# How does tunnelling set the current and the contact resistance of NiSi on n⁺ Si?

**Question.** I have a NiSi contact on n-type Si with a donor density of 10²⁰ cm⁻³ at 300 K. I want to derive the thermionic-field emission law $J\propto e^{qV/E_0}$ from the shape of the depletion barrier. Which energies carry the current, and does the contact resistance grow as $e^{\varphi/E_0}$ with the barrier height $\varphi$ at this doping?

**Answer.** The chain below derives the law for Boltzmann electrons, then replaces the Boltzmann factor by the Fermi function, which this doping requires.

**Conventions.** The elementary charge is $q>0$, and $\varphi$, $\zeta$ and $U_b$ are energies. Energies are measured from the conduction band edge of the neutral bulk semiconductor. The bulk Fermi level lies at $\zeta$, positive when it is inside the band. The barrier height $\varphi$ is the band edge at the interface minus the metal Fermi level. A forward bias $V>0$ raises the semiconductor Fermi level by $qV$ above that of the metal, so the band bending is

$$U_b=\varphi+\zeta-qV .$$

**Premises.** The donors, of density $N$, are fully ionised, and the layer $0<x<W$ holds no electrons. The permittivity $\varepsilon$ is uniform, and image forces are left out. The band consists of $n_v$ equivalent valleys with one isotropic mass $m$, also inside the barrier. The momentum parallel to the interface is conserved, and the metal offers a state to each transmitted electron. The transmission is $D=e^{-S}$ below the barrier top, with $S$ the WKB exponent, and $D=1$ above it.

## Problem 1: the tunnelling exponent of a parabolic barrier

Find $S(E)$ for an electron whose energy of motion along $x$ is $E$, with $0<E<U_b$.

**Solution.** Poisson's equation with charge density $qN$, and zero field at $x=W$, gives the band edge

$$U(x)=U_b\left(1-\frac{x}{W}\right)^2,\qquad W=\sqrt{\frac{2\varepsilon U_b}{q^2N}} .$$

The WKB exponent runs from the interface to the turning point $x_t$, where $U(x_t)=E$:

$$S(E)=\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m\,[U(x)-E]}\,dx .$$

Put $u=1-x/W$ and $e=E/U_b$. Then

$$S=\frac{2W\sqrt{2mU_b}}{\hbar}\int_{\sqrt e}^{1}\sqrt{u^2-e}\,du .$$

Inserting $W$ turns the prefactor into $2U_b/E_{00}$, where

$$E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .$$

The integral equals

$$\frac12\left[\sqrt{1-e}-e\ln\frac{1+\sqrt{1-e}}{\sqrt e}\right].$$

Define $y>0$ by $E=U_b/\cosh^2y$. Then $\sqrt{1-e}=\tanh y$ and the logarithm is $y$, so

$$\boxed{S=\frac{U_b}{E_{00}}\left(\tanh y-\frac{y}{\cosh^2y}\right)}$$

Two derivatives are needed later. At fixed $U_b$, differentiating through $y$ gives

$$\frac{\partial S}{\partial E}=-\frac{y}{E_{00}} .$$

At fixed $E$, the same expression gives

$$\frac{\partial S}{\partial U_b}=\frac{\sqrt{1-E/U_b}}{E_{00}}=\frac{\tanh y}{E_{00}} .$$

## Problem 2: from transmission to current

Express the current density $J$ as an integral over $E$.

**Solution.** Each valley has two spin states per cell $(2\pi)^3$ of wave-vector space per unit volume. With $v_x\,dk_x=dE/\hbar$ and $d^2k_\parallel=2\pi m\,dE_\parallel/\hbar^2$, the net current is

$$J=\frac{n_vqm}{2\pi^2\hbar^3}\int_0^\infty dE\,D(E)\int_0^\infty dE_\parallel\,(f_s-f_m).$$

Here $f_s$ and $f_m$ are Fermi functions of the total energy $E+E_\parallel$, with Fermi levels $\zeta$ and $\zeta-qV$. The inner integral is elementary:

$$\boxed{J=\frac{n_vqm\,kT}{2\pi^2\hbar^3}\int_0^\infty D(E)\,\ln\frac{1+e^{(\zeta-E)/kT}}{1+e^{(\zeta-qV-E)/kT}}\,dE}$$

The prefactor can be checked with $D=1$ and a Boltzmann gas. The term from the semiconductor then becomes $qn\sqrt{kT/2\pi m}$, with

$$n=N_ce^{\zeta/kT},\qquad N_c=2n_v\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2},$$

which is the one-way flux of an ideal gas times the charge.

## Problem 3: the saddle point

Evaluate $J$ when the energies that carry the current lie far above the Fermi level, $E-\zeta\gg kT$, and $V\ge0$.

**Solution.** Both logarithms reduce to their exponentials, so

$$J=\frac{n_vqm\,kT}{2\pi^2\hbar^3}\,e^{\zeta/kT}\left(1-e^{-qV/kT}\right)\int D(E)\,e^{-E/kT}\,dE .$$

The integrand below the barrier top is $e^{-\Phi}$ with $\Phi=S+E/kT$. Its stationary point obeys

$$\frac{y}{E_{00}}=\frac1{kT},\qquad\text{so}\qquad y=y_T\equiv\frac{E_{00}}{kT} .$$

As $E$ rises from 0 to $U_b$, $y$ falls from infinity to zero. There is therefore one stationary point, and it is a maximum of the integrand:

$$\boxed{E_m=\frac{U_b}{\cosh^2(E_{00}/kT)}}$$

At this energy the term $-y_T/\cosh^2y_T$ in $S$ cancels against $E_m/kT$. What remains is

$$\Phi(E_m)=\frac{U_b\tanh y_T}{E_{00}}=\frac{U_b}{E_0},\qquad \boxed{E_0=E_{00}\coth\frac{E_{00}}{kT}}$$

The curvature follows from $dE/dy=-2U_b\tanh y/\cosh^2y$:

$$\Phi''(E_m)=\frac{\cosh^2y_T}{2U_bE_{00}\tanh y_T}\equiv\frac1{\sigma^2}.$$

If $\sigma$ is small against both $E_m$ and $U_b-E_m$, the integral is Gaussian with value $\sqrt{2\pi}\,\sigma\,e^{-U_b/E_0}$. Hence

$$J=\frac{n_vqm\,kT}{2\pi^2\hbar^3}\,e^{\zeta/kT}\left(1-e^{-qV/kT}\right)\frac{2\sqrt{\pi U_bE_{00}\tanh y_T}}{\cosh y_T}\,e^{-U_b/E_0}.$$

Since $U_b=\varphi+\zeta-qV$, a bias $qV\gg kT$ gives

$$J\propto\sqrt{U_b}\;e^{(qV-\varphi)/E_0}$$

at fixed $\zeta$, $N$ and $T$. This is the Padovani–Stratton law, with the square root as its slowly varying factor.

## Problem 4: contact resistance at zero bias

Find the specific contact resistance $\rho_c=(dJ/dV)^{-1}$ at $V=0$, first for any position of the Fermi level, then in the Boltzmann case.

**Solution.** At $V=0$ the logarithm in Problem 2 vanishes, so the change of $D$ with bias does not contribute. The derivative of the logarithm with respect to $qV/kT$ is the Fermi function $f(E)=[1+e^{(E-\zeta)/kT}]^{-1}$. Therefore

$$\boxed{\frac1{\rho_c}=\frac{n_vq^2m}{2\pi^2\hbar^3}\int_0^\infty D(E)f(E)\,dE}$$

Under the conditions of Problem 3 this becomes

$$\rho_c=\frac{2\pi^2\hbar^3}{n_vq^2m}\;\frac{\cosh y_T}{2\sqrt{\pi U_bE_{00}\tanh y_T}}\;e^{\zeta/E_0-\zeta/kT}\,e^{\varphi/E_0}.$$

The exponential dependence on the barrier height is $e^{\varphi/E_0}$, provided that $E_m-\zeta\gg kT$.

## Problem 5: when the Fermi level lies inside the band

Find the peak of the emission and the dependence of $\rho_c$ on $\varphi$ without the Boltzmann approximation.

**Solution.** The integrand is now $Df$. Because $d\ln f/dE=-(1-f)/kT$, its maximum $E_*$ below the barrier top satisfies

$$\boxed{y_*=\frac{E_{00}}{kT}\,[1-f(E_*)],\qquad E_*=\frac{U_b}{\cosh^2y_*}}$$

The left side of the first equation falls with energy and the right side rises, so there is one solution. When $f(E_*)\ll1$ it returns $E_m$. In general $1-f<1$ makes $y_*<y_T$, and the peak lies above $E_m$.

For the barrier dependence, keep $\zeta$, $N$ and $T$ fixed and differentiate $\ln\rho_c$. The derivative $\partial S/\partial U_b$ from Problem 1 gives

$$\frac{\partial\ln\rho_c}{\partial\varphi}=\frac1{E_s},\qquad \frac1{E_s}=\frac1{E_{00}}\left\langle\sqrt{1-\frac{E}{U_b}}\right\rangle .$$

The average is weighted with $Df$, and the square root is set to zero above the barrier top, where $D$ does not depend on $U_b$. No boundary term arises, because $D$ is continuous at $E=U_b$.

Replacing the average by its value at the peak gives

$$\boxed{E_s\simeq E_{00}\coth y_*}$$

For Boltzmann electrons $y_*=y_T$, and this is $E_0$. For a degenerate semiconductor $y_*<y_T$, so this estimate exceeds $E_0$ and the resistance depends less steeply on the barrier height.

## Problem 6: NiSi on n⁺ Si

Apply the results at 300 K to the donor density 10²⁰ cm⁻³, and compare with 10¹⁹ cm⁻³.

**Data.** The static dielectric constant of Si is 11.7 (compiled value, Ioffe Institute). The other parameters define a model contact: an assumed barrier $\varphi=$ 0.65 eV, an assumed mass $m=$ 0.26 electron masses and an assumed $n_v=$ 6. The Fermi level follows from bulk neutrality,

$$N=N_c\,F_{1/2}(\zeta/kT),\qquad F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t-\eta}} .$$

**Solution.** At zero bias the formulas give the following values for the model:

| Quantity | 10¹⁹ cm⁻³ | 10²⁰ cm⁻³ |
|---|---|---|
| $E_{00}$ (meV) | 33.7 | 106 |
| $\zeta$ (meV) | −13.3 | 84.7 |
| $U_b$ (meV) | 637 | 735 |
| Boltzmann peak $E_m$ (meV) | 163 | 0.779 |
| Peak $E_*$ of $Df$ (meV) | 164 | 77.8 |
| $E_0$ (meV) | 39.0 | 107 |
| $E_{00}\coth y_*$ (meV) | 39.1 | 113 |
| $\rho_c$ from the integral (Ω cm²) | 0.00345 | 1.04 × 10⁻⁷ |

**The lighter doping.** Here $E_m$ lies 6.83 $kT$ above the Fermi level, so the Boltzmann factor is justified at the peak. The Gaussian width is $\sigma=$ 97.4 meV. The closed form of Problem 4 gives $\rho_c=$ 0.00329 Ω cm², which differs from the integral by less than a tenth.

The bias law can be tested in the same model. Raising the forward bias from 0.1 V to 0.2 V multiplies the current by 11.9 according to Problem 3, and by 11.7 according to the full integral of Problem 2. This contact is in thermionic-field emission.

**The n⁺ contact.** The depletion layer is 3.08 nm wide. The Boltzmann peak $E_m$ now lies below the Fermi level. The Boltzmann factor $e^{(\zeta-E_m)/kT}$ there equals 25.6, whereas an occupation cannot exceed 1. The premise of Problem 3 therefore fails, and Problem 5 applies.

With the Fermi function, the emission peaks at $E_*=$ 77.8 meV, within $kT$ of the Fermi level. If the closed form of Problem 4 were used outside its premises, it would give 4.60 × 10⁻⁸ Ω cm², less than the 1.04 × 10⁻⁷ Ω cm² of the integral.

Replacing the Boltzmann factor by the Fermi function, the step made in Problem 5, moves the emission peak from $E_m$ to $E_*$; both are plotted with the Fermi level $\zeta$ against the donor density, at zero bias, 300 K and $\varphi=$ 0.65 eV, with the mass, $n_v$ and dielectric constant of the model contact. The two peaks nearly coincide at low doping, where they lie far above $\zeta$. Towards high doping $E_m$ falls through the Fermi level to the band edge, while $E_*$ stops falling and ends close to $\zeta$.

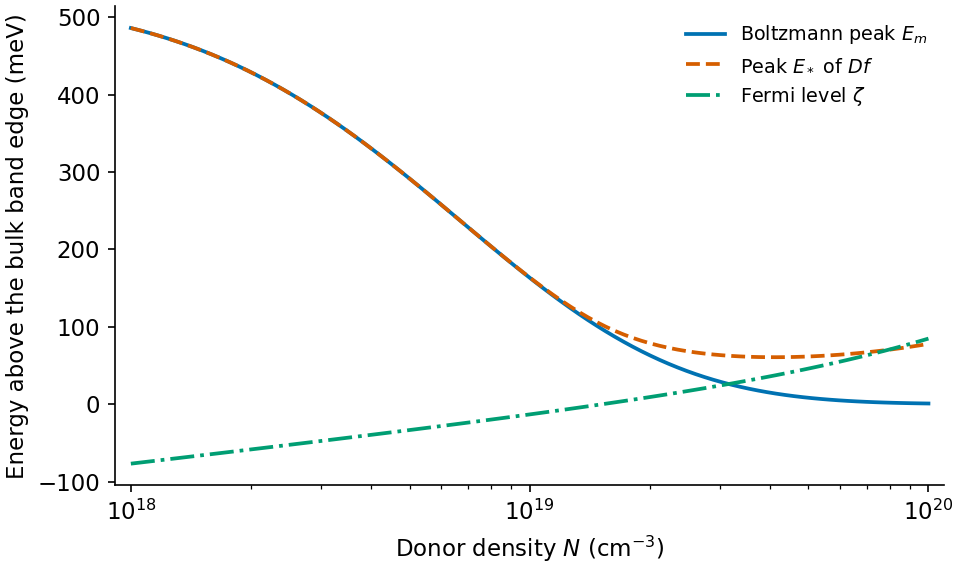

The averaged formula of Problem 5 gives $E_s=$ 114 meV, against 113 meV from the peak. Lowering the barrier by 0.1 eV at fixed doping then multiplies $\rho_c$ by $e^{-\Delta\varphi/E_s}=$ 0.415, where $\Delta\varphi$ is the reduction. Repeating the integral with the lower barrier gives 0.417.

**Result.** In this model of the n⁺ contact, the resistance follows $e^{\varphi/E_s}$ locally, with $E_s\simeq E_{00}\coth y_*$. The scale $E_0=E_{00}\coth(E_{00}/kT)$ and the peak $U_b/\cosh^2(E_{00}/kT)$ belong to the case in which that peak lies many $kT$ above the Fermi level.